MULTIFOLD FERMIONS IN CHIRAL CUBIC CRYSTALS
A self-study guide: answer each question before reading on.

Premises and conventions

The components of J are dimensionless, with [Jx, Jy] = iJz. The electron charge is −e, with e > 0. For a band state |n⟩, the Berry connection is A = i⟨n|∇n⟩, the curvature is Ω = ∇ × A, and the Chern number C is the flux of Ω through a small sphere around the node, divided by 2π. The charge Q of a node in a given gap is the sum of C over the bands below that gap.

1. The linear Hamiltonian

Let 2J + 1 states be degenerate at k = 0 and transform under rotations as angular momentum J. Keep terms linear in k, and assume isotropy. Measured from the node energy,

H(k) = kx Vx + ky Vy + kz Vz.

Covariance under rotations makes V a vector operator.

Predict: how many free constants does V contain?

One. By the Wigner–Eckart theorem, every vector operator within a single multiplet J is a multiple of J, so

H = ħv k·J,

with v real because H is Hermitian. An improper operation is inversion times a proper rotation. Inversion reverses k and leaves J unchanged, so such a symmetry would force v = 0. A chiral group contains no improper operation.

For the spinless triplet of point group 23 at Γ, time reversal replaces the isotropy premise. In a real basis transforming as x, y, z, it requires H(−k) = H(k)*. The linear part is then imaginary and Hermitian, hence antisymmetric, and can be written Σ Li Mij kj with (Li)jk = −iεijk and M real. The twofold rotations make M diagonal, and the threefold rotation makes its diagonal entries equal. Thus H = ħv k·L, which is the case J = 1. For the quartet J = 3/2, isotropy remains a premise.

2. Energies and Chern numbers

Rotating k onto the z axis turns k·J into |k|Jz. Therefore

E = ħv m|k|, m = −J, ..., J.

Predict: does C depend on v?

The eigenstate with projection m along the direction (θ, φ) is

|m; θ, φ⟩ = exp(−iφJz) exp(−iθJy)|m⟩.

This expression contains no v. Its connection components are

Aθ = ⟨m|Jy|m⟩ = 0,
Aφ = ⟨m|(Jz cos θ − Jx sin θ)|m⟩ = m cos θ.

A phase factor exp(imφ) makes the state single-valued and shifts Aφ by a constant, which leaves the curvature unchanged. The flux density in (θ, φ) is ∂Aφ/∂θ = −m sin θ. Its integral over the sphere is −4πm, so

C = −2m.

In order of increasing m, the triplet has C = 2, 0, −2 and the quartet has C = 3, 1, −1, −3. The sign of v decides which end of each list is lowest in energy.

3. A lattice with space group P2₁3

Take a cubic lattice constant a and one real s-like orbital on each of four sites:

site 0: (0, 0, 0)
site x: (a/2, a/2, 0)
site y: (0, a/2, a/2)
site z: (a/2, 0, a/2)

The symmetry generators are lattice translations, the rotation (x, y, z) → (z, x, y), and the screw (x, y, z) → (x + a/2, a/2 − y, −z). The hopping amplitudes are real and join nearest neighbours. They need not share the higher symmetry of the site positions.

The screw maps the bond 0→x with vector (a/2, a/2, 0) onto a bond x→0 with vector (a/2, −a/2, 0). Read backwards, this is a bond 0→x with vector (−a/2, a/2, 0). The amplitude therefore depends on the sign of the y component of the bond vector. Call it t + u for a positive sign and t − u for a negative one.

Let q = ka/2, and give each bond from site i to site j the Bloch phase exp[ik·(rj − ri)]. Summing the four bonds 0→x gives

F₁ = 4 cos qx (t cos qy + iu sin qy).

The threefold rotation then gives

F₂ = 4 cos qy (t cos qz + iu sin qz),
F₃ = 4 cos qz (t cos qx + iu sin qx).

The screws carry these elements to the remaining pairs:

H0x = Hyz = F₁, H0y = Hzx = F₂, H0z = Hxy = F₃.

The reversed elements are their complex conjugates, and the diagonal is zero.

4. Expansion at Γ

At q = 0 every off-diagonal element is 4t. The state (1, 1, 1, 1)/2 has energy 12t, and the three states orthogonal to it have energy −4t. In the site order 0, x, y, z, choose

e₁ = (1, 1, −1, −1)/2,
e₂ = (1, −1, 1, −1)/2,
e₃ = (1, −1, −1, 1)/2.

The part of H linear in qx has the elements 4iu qx at 0z and xy, with their conjugates. It sends e₂ to −4iu qx e₃ and sends e₁ out of the triplet. Since L₁e₂ = ie₃, its projection is −4u qx L₁. The terms in qy and qz follow in the same way:

HΓ = −4t − 4u q·L = −4t − 2ua k·L.

Hence ħvΓ = −2ua.

5. Expansion at R

The point R is k = (π/a)(1, 1, 1), so q = (π/2)(1, 1, 1) + p.

Predict: which terms survive to first order in p?

Here cos qi becomes −pi and sin qi becomes 1. The t terms contain two cosines and are second order. The u terms give

F₁ = −4iu px, F₂ = −4iu py, F₃ = −4iu pz.

Define σx as the 4 × 4 matrix with −i at 0x and yz and +i at the reversed places. Define σy likewise from 0y and zx, and σz from 0z and xy. Direct multiplication gives σxσy = iσz and its cyclic partners, and each square is the identity. These are Pauli matrices acting on two identical copies. With S = σ/2 and κ measured from R,

HR = 4u p·σ = 4ua κ·S.

The coefficient has the opposite sign to the one at Γ.

Predict: what are the charges in the gap between the second and third bands, for t > 0 and u > 0?

At Γ the triplet forms bands 1 to 3. Because vΓ < 0, its lowest state has m = +1. The two bands below the gap contribute −2 and 0, so QΓ = −2. At R the lower pair has m = −1/2 in both copies, so QR = 1 + 1 = +2. The two charges cancel, with magnitude 2 per spin.

6. Adding spin–orbit coupling

Let s be the electron spin. Take the isotropic couplings λL·s at Γ and λ′S·s at R, with λ > 0 and λ′ ≠ 0, and neglect spin-dependent terms linear in k. Stay close enough to each node for the linear energies to be small compared with the spin–orbit splitting.

At Γ, L = 1 and s = 1/2 combine into J = 3/2 at energy λ/2 and J = 1/2 at −λ, both measured from −4t. Within a multiplet J, the projection theorem replaces L by gJ, where

g = [J(J + 1) + L(L + 1) − s(s + 1)] / [2J(J + 1)].

For the quartet g = 2/3, so its linear Hamiltonian is −(4/3)ua k·J.

At R, S = 1/2 and s = 1/2 combine into J = 1 and J = 0, each occurring twice. The same formula with S in place of L gives g = 1/2 for J = 1. The sixfold node therefore has the Hamiltonian 2ua κ·J in two copies.

Predict: what are the charges in the gap between bands 4 and 5?

At Γ the J = 1/2 doublet forms bands 1 and 2, whose Chern numbers sum to zero. The quartet forms bands 3 to 6. Its two lower states have m = 3/2 and 1/2, so QΓ = −3 − 1 = −4. At R the two m = −1 states lie below the gap and contribute 2 + 2. The J = 0 states and the m = 0 states contribute zero, so QR = +4 for either sign of λ′. The charges cancel again, now with magnitude 4.

7. Optical and photogalvanic response of the triplet

Return to zero spin–orbit coupling and zero temperature. Let light travel along +z with field

E(t) = E₀ ê exp(−iωt) + complex conjugate, ê = (x̂ + iŷ)/√2.

The velocity operator is vL. Replacing k by k + eA/ħ gives the perturbation evA·L, and E = −∂A/∂t gives the amplitude of A the magnitude E₀/ω.

Predict: which transitions are allowed?

The component of L along k is diagonal and causes no transition. The transverse components change m by ±1. Transitions thus join the flat band to an outer band, and the direct transition between the outer bands is forbidden.

Place the chemical potential above the flat band by less than ħω. The active transition then runs from m = 0 to m = η, where η is the sign of v. The local transverse components of ê are cos θ exp(iφ)/√2 along θ̂ and i exp(iφ)/√2 along φ̂. The ladder element between m = 0 and m = ±1 is √2. Together they give

|⟨η|ê·L|0⟩|² = (1 + η cos θ)²/4.

Fermi's golden rule gives the rate at each k:

W = (2π/ħ)(evE₀/ω)² [(1 + η cos θ)²/4] δ(ħ|v|k − ħω).

The radial integral of k²δ(ħ|v|k − ħω) is ω²/(ħ|v|³). The angular integral of (1 + η cos θ)² over the sphere is 16π/3. With the density of states 1/(2π)³, the number of transitions per volume and time is

G = e²E₀² / (3πħ²|v|).

The absorbed power ħωG equals 2σ₁E₀², where σ₁ is the real part of the conductivity. Per spin,

σ₁ = e²ω / (6πħ|v|).

Each transition changes the electron velocity from zero to |v| along k. Weighting W by −e|v| cos θ changes the angular integral to 8πη/3. The injected current density along z therefore grows at the rate, per spin,

dj/dt = −η e³E₀² / (6πħ²).

Predict: why has |v| disappeared?

The mean velocity gained per absorbed photon is η|v|/2, while G is proportional to 1/|v|. For J = 1 with v > 0, the charge in this gap is Q = 2. With v < 0 it is Q = −2. In both cases dj/dt = −Q e³E₀²/(12πħ²), so the current rate measures the node's charge.

8. Numerical illustration: a model P2₁3 silicide

Assume a = 0.45 nm, t = 0.3 eV and u = 0.2 eV. The results belong to this model. The light has ħω = 60 meV and E₀ = 10⁴ V/m, and the chemical potential lies 20 meV above the Γ node.

The speed is |v| = 2ua/ħ = 2.73 × 10⁵ m/s. The resonant wavevector is k = ω/|v| = 0.333 nm⁻¹.

At R, a transition with this photon energy would start at −ħω/2. The chemical potential lies below that energy, at −1.18 eV, so the initial state is empty and the linear R node does not absorb.

The energy E of the four lattice bands without spin–orbit coupling is plotted along the straight line from Γ to R, for t = 0.3 eV and u = 0.2 eV. Three bands meet at Γ and all four meet at R. The chemical potential lies just above the Γ node and far below the R node.

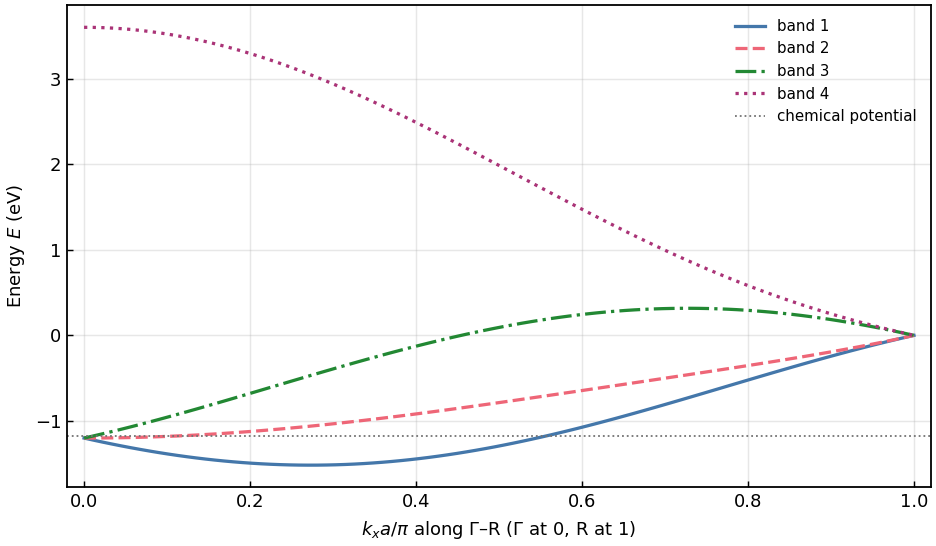

For both spins together, the Γ node gives

σ₁ = 8610 A/(V m),
dj/dt = +3.92 × 10¹⁸ A/(m² s).

The sign is positive because u > 0 makes η = −1. Reversing u gives the model of opposite handedness and reverses the injected current, while σ₁ is unchanged.